\section*{Hamaker summation for half-spaces and slabs}

\subsection*{1. Conventions and result}

Two parallel bodies face each other across a vacuum gap of width $d>0$. Body $i$ has thickness $t_i$, uniform number density $\rho_i$ of polarisable sites, and infinite lateral extent. A site of body 1 and a site of body 2 at distance $r$ have the energy
\begin{equation}
w(r)=-\frac{C_6}{r^6},\qquad C_6>0 .
\label{eq:pair}
\end{equation}
The zero of energy is infinite separation. Energies within one body do not depend on $d$ and are left out. $\mathcal E$ denotes the interaction energy per unit area of one facing surface. The Hamaker constant is defined by
\begin{equation}
A=\pi^2 C_6\,\rho_1\rho_2 .
\label{eq:A}
\end{equation}
The result for two slabs is
\begin{equation}
\mathcal E(d)=-\frac{A}{12\pi}\,G(d),
\label{eq:slab}
\end{equation}
\begin{equation}
G(d)=\frac1{d^2}-\frac1{(d+t_1)^2}-\frac1{(d+t_2)^2}+\frac1{(d+t_1+t_2)^2}.
\label{eq:G}
\end{equation}
For $t_1,t_2\to\infty$ the last three terms vanish, which leaves the half-space result
\begin{equation}
\mathcal E_\infty(d)=-\frac{A}{12\pi d^2}.
\label{eq:half}
\end{equation}

\subsection*{2. Route 1: summation over layers}

\textbf{Step 1: one site and one layer.} Take a site at height $h$ above a thin layer of body 2 with thickness $dy$. A ring of radius $s$ and width $ds$ in the layer holds $\rho_2\,2\pi s\,ds\,dy$ sites, all at distance $\sqrt{s^2+h^2}$. With $v=s^2+h^2$ and $dv=2s\,ds$,
\begin{equation}
\int_0^\infty\frac{2\pi s\,ds}{(s^2+h^2)^3}
=\pi\int_{h^2}^\infty\frac{dv}{v^3}=\frac{\pi}{2h^4}.
\label{eq:ring}
\end{equation}
The energy of the site with the layer is therefore $-\pi C_6\rho_2\,dy/(2h^4)$.

\textbf{Step 2: two layers.} A layer of body 1 with thickness $dx$ holds $\rho_1\,dx$ sites per unit area. Its energy per unit area with the layer of body 2 is
\begin{equation}
d^2\mathcal E=-\frac{\pi C_6\rho_1\rho_2}{2h^4}\,dx\,dy
=-\frac{A}{2\pi h^4}\,dx\,dy .
\label{eq:layers}
\end{equation}

\textbf{Step 3: sum over depths.} Let $x$ and $y$ be the depths of the two layers below the facing surfaces, so that $h=d+x+y$. Then
\begin{equation}
\mathcal E=-\frac{A}{2\pi}\int_0^{t_1}\!dx\int_0^{t_2}\!dy\,\frac1{(d+x+y)^4}.
\label{eq:double}
\end{equation}
The inner integral is
\begin{equation}
\int_0^{t_2}\frac{dy}{(d+x+y)^4}
=\frac13\left[\frac1{(d+x)^3}-\frac1{(d+x+t_2)^3}\right].
\end{equation}
The outer integral of its two terms is
\begin{equation}
\frac16\left[\frac1{d^2}-\frac1{(d+t_1)^2}\right]
-\frac16\left[\frac1{(d+t_2)^2}-\frac1{(d+t_1+t_2)^2}\right]
=\frac{G(d)}6 .
\end{equation}
Multiplication by $-A/(2\pi)$ gives \eqref{eq:slab}.

\subsection*{3. Route 2: reduction to surfaces by the divergence theorem}

Here no layer is summed. The two volume integrals are turned into integrals over the faces.

\textbf{Step 1: a potential for $r^{-6}$.} For $r>0$ in three dimensions, $\nabla^2 r^n=n(n+1)r^{n-2}$. With $n=-4$,
\begin{equation}
f(r)=\frac1{12\,r^4}\quad\Rightarrow\quad \nabla^2 f=\frac1{r^6}.
\label{eq:f}
\end{equation}
Let $r=|\mathbf r_1-\mathbf r_2|$. Since $\nabla_2 f=-\nabla_1 f$,
\begin{equation}
\nabla_1\!\cdot\!\nabla_2 f=-\frac1{r^6}.
\label{eq:mixed}
\end{equation}

\textbf{Step 2: volumes to surfaces.} Put slab 1 at $-t_1\le z\le0$ and slab 2 at $d\le z\le d+t_2$. Cut from slab 1 a circular column $V_1$ of radius $a$ and cross-section $S=\pi a^2$. Replace slab 2 for the moment by a coaxial disc $V_2$ of radius $L>a$. Define
\begin{equation}
\mathbf F(\mathbf r_1)=\int_{V_2}\nabla_2 f\,dV_2=\oint_{\partial V_2} f\,\mathbf n_2\,dS_2 ,
\end{equation}
with outward normals throughout. By \eqref{eq:mixed}, $\nabla_1\cdot\mathbf F=-\int_{V_2}r^{-6}dV_2$. The divergence theorem on $V_1$ gives the energy of column and disc,
\begin{equation}
E=-C_6\rho_1\rho_2\int_{V_1}\!\int_{V_2}\frac{dV_2\,dV_1}{r^6}
=C_6\rho_1\rho_2\oint_{\partial V_1}\mathbf F\cdot\mathbf n_1\,dS_1 .
\label{eq:surf}
\end{equation}

\textbf{Step 3: the limit of a wide disc.} The rim of the disc has area $2\pi L t_2$ and lies at least $L-a$ from every point of the column. Its share of $|\mathbf F|$ is at most
\begin{equation}
\frac{2\pi L t_2}{12(L-a)^4}\longrightarrow0\qquad(L\to\infty).
\end{equation}
The part of each flat face that is missing at finite $L$ lies at lateral distance $L-a$ or more from the point considered. Its share is at most $\pi/[12(L-a)^2]$, which also tends to zero. A complete face at height difference $h$ contributes
\begin{equation}
\Phi(h)=\int_0^\infty\frac{2\pi s\,ds}{12\,(s^2+h^2)^2}
=\frac{\pi}{12}\int_{h^2}^\infty\frac{dv}{v^2}=\frac{\pi}{12h^2}.
\label{eq:Phi}
\end{equation}
The near face of slab 2 has $\mathbf n_2=-\hat{\mathbf z}$, the far face $+\hat{\mathbf z}$. Hence
\begin{equation}
\mathbf F=\hat{\mathbf z}\,\bigl[\Phi(d+t_2-z_1)-\Phi(d-z_1)\bigr].
\end{equation}

\textbf{Step 4: the faces of the column.} The side wall has a horizontal normal, so $\mathbf F\cdot\mathbf n_1=0$ there. The top ($z_1=0$) has $\mathbf n_1=+\hat{\mathbf z}$ and the bottom ($z_1=-t_1$) has $\mathbf n_1=-\hat{\mathbf z}$. Division of \eqref{eq:surf} by $S$ gives
\begin{equation}
\mathcal E=C_6\rho_1\rho_2\bigl[\Phi(d+t_2)-\Phi(d)-\Phi(d+t_1+t_2)+\Phi(d+t_1)\bigr].
\label{eq:faces}
\end{equation}
With \eqref{eq:Phi} the bracket equals $-\pi G(d)/12$, and $\pi C_6\rho_1\rho_2=A/\pi$. This is \eqref{eq:slab} again. Each of the four terms now belongs to one pair of faces: pairs with opposite normals attract, pairs with equal normals repel.

\subsection*{4. What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item The energy is a sum over pairs, with no three-body or higher terms.
\item The law \eqref{eq:pair} holds at every distance that enters, with one constant $C_6$. Retardation is thereby excluded.
\item Sums over sites are replaced by integrals over continuous densities.
\item The faces are flat and parallel, and the gap is empty.
\end{itemize}

\textbf{Route 1.}
\begin{itemize}
\item The density does not vary within a layer. It may vary with depth: \eqref{eq:layers} then holds with $\rho_1(x)\rho_2(y)$, which stays under the integral in \eqref{eq:double}.
\item The order of integration is free, because the integrand has one sign (Tonelli's theorem).
\item No property special to $r^{-6}$ is needed beyond convergence. Another central pair law of one sign changes the ring integral \eqref{eq:ring} and what follows from it.
\end{itemize}

\textbf{Route 2.}
\begin{itemize}
\item The density is uniform inside each body. Otherwise the integration by parts leaves volume terms with $\nabla\rho_i$.
\item The bodies do not touch, so that $f$ is smooth for all pairs of points.
\item The potential $f$ falls off fast enough for the rim to drop out.
\item Flat faces enter from Step 3 on. Equation \eqref{eq:surf} holds for any two separate bounded bodies with piecewise smooth surfaces.
\end{itemize}

\subsection*{5. Limits and pressure}

\textbf{Thin sheets.} In \eqref{eq:double} the integrand lies between its values at the far and near corners. Therefore
\begin{equation}
\frac{A\,t_1t_2}{2\pi(d+t_1+t_2)^4}\le|\mathcal E|\le\frac{A\,t_1t_2}{2\pi d^4}.
\label{eq:bounds}
\end{equation}
The ratio of the bounds tends to 1 for $d\gg t_1+t_2$, so that
\begin{equation}
\mathcal E\to\mathcal E_{\rm thin}=-\frac{A\,t_1t_2}{2\pi d^4}.
\label{eq:thin}
\end{equation}
Expansion of \eqref{eq:G} in $1/d$ gives the first correction,
\begin{equation}
\frac{\mathcal E}{\mathcal E_{\rm thin}}=1-\frac{2(t_1+t_2)}{d}+O(d^{-2}).
\end{equation}

\textbf{Thin sheet and half-space.} For $t_2\to\infty$ first and then $t_1\ll d$,
\begin{equation}
\mathcal E=-\frac{A}{12\pi}\left[\frac1{d^2}-\frac1{(d+t_1)^2}\right]\to-\frac{A\,t_1}{6\pi d^3}.
\end{equation}
The exponent of $d$ thus rises from 2 to 3 to 4 as none, one or both of the bodies are thin.

\textbf{Pressure.} With $P=-d\mathcal E/dd$, negative for attraction,
\begin{equation}
P=-\frac{A}{6\pi}\left[\frac1{d^3}-\frac1{(d+t_1)^3}-\frac1{(d+t_2)^3}+\frac1{(d+t_1+t_2)^3}\right].
\label{eq:P}
\end{equation}

\subsection*{6. Model numbers: two oxide films at a gap of 2 nm}

Model system: two gate-oxide films of thickness $t_1=$ 1 nm and $t_2=$ 2 nm across a vacuum gap. Both consist of one kind of site, with an assumed density of 20 nm$^{-3}$ and an assumed $C_6$ of 100 eV\,\AA$^6$. All energies below belong to this model.

\begin{itemize}
\item Hamaker constant from \eqref{eq:A}: $A=$ 0.395 eV.
\item Half-spaces, \eqref{eq:half}: $|\mathcal E_\infty|=$ 2.62 meV/nm$^2$.
\item Films, \eqref{eq:slab}: $|\mathcal E|=$ 1.22 meV/nm$^2$.
\item Thin-sheet formula, \eqref{eq:thin}: $|\mathcal E_{\rm thin}|=$ 7.85 meV/nm$^2$.
\item Attractive pressure on the films, \eqref{eq:P}: $|P|=$ 0.270 MPa.
\end{itemize}

At this gap both limiting formulas overstate the attraction. The ratios depend on the lengths alone, since $A$ cancels:

\begin{center}
\begin{tabular}{rrr}
$d$ (nm) & $\mathcal E_\infty/\mathcal E$ & $\mathcal E_{\rm thin}/\mathcal E$ \\
\hline
2 & 2.15 & 6.44 \\
10 & 14.1 & 1.69 \\
50 & 234 & 1.12
\end{tabular}
\end{center}

With growing gap the half-space formula gets worse and the thin-sheet formula better.

The plot below shows the film energy \eqref{eq:slab} divided by each limiting formula as a function of the gap, for $t_1=$ 1 nm and $t_2=$ 2 nm; a value of 1 means that the formula is exact. The curves cross at $d=\sqrt{6t_1t_2}=$ 3.46 nm, where both formulas give the same energy and the films reach only a fraction 0.28 of it. Around this gap neither limit is a usable approximation.

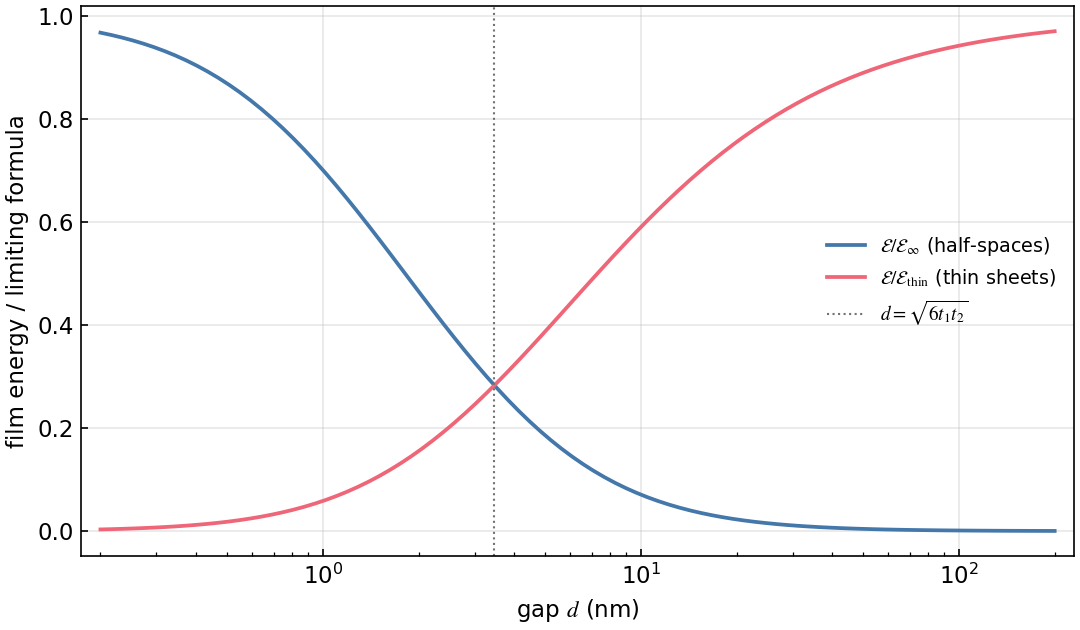

\textbf{When is a film thick?} For equal films put $\tau=t/d$. From \eqref{eq:G},
\begin{equation}
\frac{\mathcal E}{\mathcal E_\infty}=1-\frac{2}{(1+\tau)^2}+\frac1{(1+2\tau)^2}.
\end{equation}
By \eqref{eq:double} this fraction grows with $\tau$, because thicker films add terms of one sign. It reaches $9/10$ at $\tau=$ 3.09. At a gap of 2 nm each film must then be 6.19 nm thick.